Clausing transmission of a tube from mouth and wall resistances

Statement

A straight circular tube of diameter d and length L joins a reservoir of ideal gas, in equilibrium at number density n and temperature T, to a vacuum. The flow is steady, and molecules do not collide with one another in the tube. The wall, also at T, re-emits every molecule at its point of impact according to the cosine law.

Molecules of mass m enter at the rate Q₀ = nvπd²/16, where v = √(8kT/(πm)) is the mean speed and k is Boltzmann's constant. The transmission probability W is the fraction that leaves through the far end. Define a resistance as n divided by the flow in molecules per second, and put x = L/d. The mouth alone has the resistance R₀ = n/Q₀ = 16/(πvd²). Knudsen's long-tube law, W → 4/(3x), assigns to the wall R₁ = 12L/(πvd³). In series they give

Wₛ = R₀/(R₀ + R₁) = 1/(1 + 3x/4). (1)

Equation (1) is the solution of a model with two opposed streams. It has the long-tube limit of W but a different short-tube slope:

Wₛ = 1 − 3x/4 + O(x²), whereas W = 1 − x + O(x²). (2)

The two-stream model

Let z be the distance from the entrance in units of d. Keep two variables, the forward flow J₊(z) and the backward flow J₋(z), both in units of Q₀. In a length dz the wall reverses the fraction dz/ℓ of each stream, with ℓ constant:

dJ₊/dz = dJ₋/dz = −(J₊ − J₋)/ℓ, J₊(0) = 1, J₋(x) = 0. (3)

The difference J₊ − J₋ is therefore constant and equals the model's transmission Wₛ. Integration gives J₊ = 1 − Wₛz/ℓ, and the exit condition J₊(x) = Wₛ yields

Wₛ = 1/(1 + x/ℓ). (4)

The mean (J₊ + J₋)/2 is 1 in the reservoir and 0 in the vacuum. It drops by Wₛ/2 at the entrance, by Wₛx/ℓ along the wall and by Wₛ/2 at the exit. Each drop is proportional to the same flow, so the resistances add, with half of R₀ at each end.

The general equation

Of the molecules crossing one section of the tube with a cosine distribution, the fraction reaching a section u diameters away without impact is the view factor of two coaxial discs,

F(u) = (√(1 + u²) − u)².

The first impact falls in a ring of width du with probability −F′(u)du. This ring has 4du times the area of the section. By reciprocity it sends through a section at distance u the fraction

G(u) = −F′(u)/4 = F(u)/(2√(1 + u²))

of its emission, which decreases from G(0) = 1/2. Successive impacts are thus displaced by u with the even, normalised probability density K(u) = −G′(|u|).

Let ψ(z) be the impact rate per wall area in units of nv/4. Balancing arrival and emission gives Clausing's equation and the transmission:

ψ(z) = G(z) + ∫₀ˣ K(z − z′)ψ(z′) dz′,
W = F(x) + 4∫₀ˣ ψ(z)G(x − z) dz. (5)

Long tubes fix ℓ

In an infinite tube the entrance term is absent, and a linear profile ψ = ψ₀ − gz solves the balance because K is even and normalised. The flows through a section are

J± = 4∫₀^∞ G(u)ψ(z ∓ u) du = ψ(z) ± 2g/3.

Here 4∫₀^∞ G du = 1 and 4∫₀^∞ uG du = ∫₀^∞ F du = 2/3; the last integral follows from u = sinh t, for which F = exp(−2t).

The net flow is 4g/3, which is Knudsen's law when the unit drop of ψ is spread over the length, g = 1/x. Since dJ±/dz = −g, these flows obey the differential equations (3) with ℓ = 4/3. Using this ℓ up to the ends of a finite tube turns (4) into (1).

Short tubes

The fraction F(x) passes without impact. Each remaining molecule, on the flight after its first impact, leaves through a given end with probability at least G(x), because neither end is farther away than x. Its overall chance of transmission lies between G(x) and 1 − G(x). Hence, with F and G taken at x,

F + (1 − F)G ≤ W ≤ F + (1 − F)(1 − G).

With F = 1 − 2x + O(x²) and G = 1/2 + O(x), both bounds equal 1 − x + O(x²), which proves (2). Equation (4) would need ℓ = 1 to give this slope, so no constant ℓ reproduces both limits.

WF₆ in a via

Take a model via open at both ends, with d = 200 nm and L = 1000 nm, before wall reaction begins, so that no molecule sticks. The reservoir holds WF₆ (m = 297.83 amu) at T = 600 K and pressure p = nkT = 10 Pa. For an assumed hard-sphere diameter σ = 0.6 nm, the mean free path kT/(√2 πσ²p) is 520 times L.

Then v = 207 m/s, Q₀ = 1.96 × 10⁹ s⁻¹, R₀ = 6.16 × 10¹¹ s/m³ and R₁ = 2.31 × 10¹² s/m³. The mean of the two streams drops by 0.105 at each end and by 0.789 along the wall.

For comparison, (5) is solved with ψ constant on each of N equal rings and the balance averaged over each ring. The results for N = 20 and 40 are extrapolated linearly in the squared ring width to zero width, which changes the finer result by less than 1 %. At fixed d:

L (nm) | x | Wₛ from (1) | W from (5) | Wₛ/W − 1 (%)
50 | 0.25 | 0.842 | 0.801 | 5
200 | 1.00 | 0.571 | 0.514 | 11
400 | 2.00 | 0.400 | 0.357 | 12
1000 | 5.00 | 0.211 | 0.191 | 10

The series formula exceeds W at all four lengths. For the full via it gives a flow of 4.12 × 10⁸ molecules per second, against 3.74 × 10⁸ from Clausing's equation.

As x = L/d grows, Wₛ passes from the mouth-limited value 1 to Knudsen's law 4/(3x), as the logarithmic plot shows; the two limits cross at x = 4/3, where R₀ = R₁ and Wₛ = 1/2. The four values of W from (5) lie below the curve, by the largest relative amounts at the two lengths nearest this crossover. There Wₛ exceeds W by 11 % at x = 1 and by 12 % at x = 2.

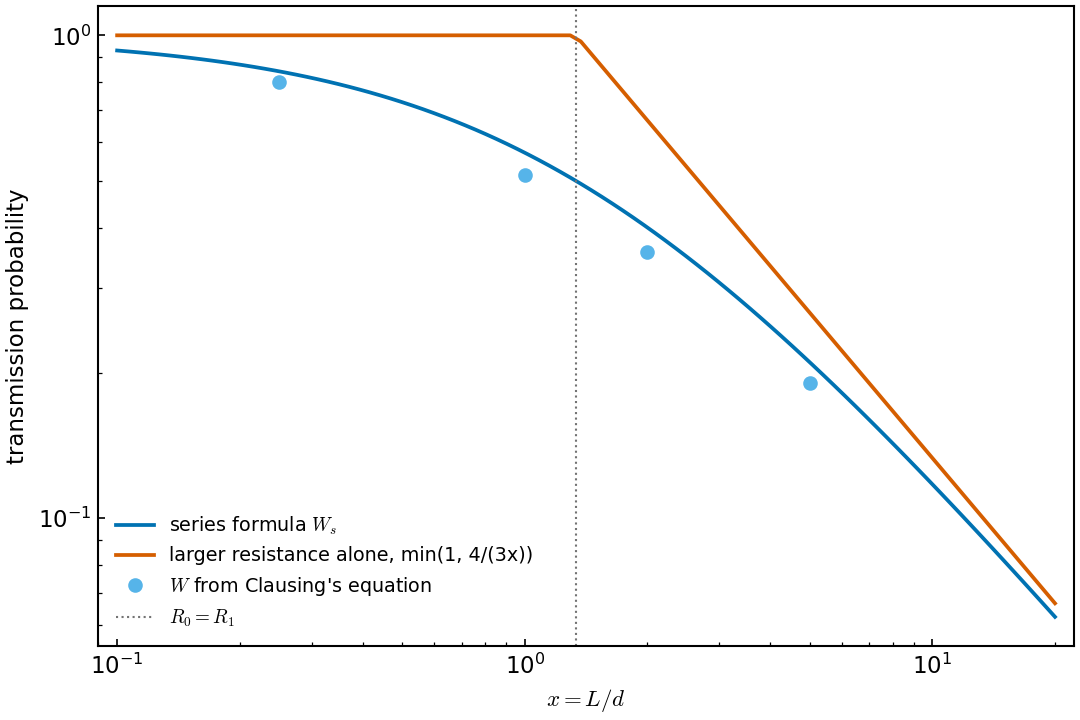

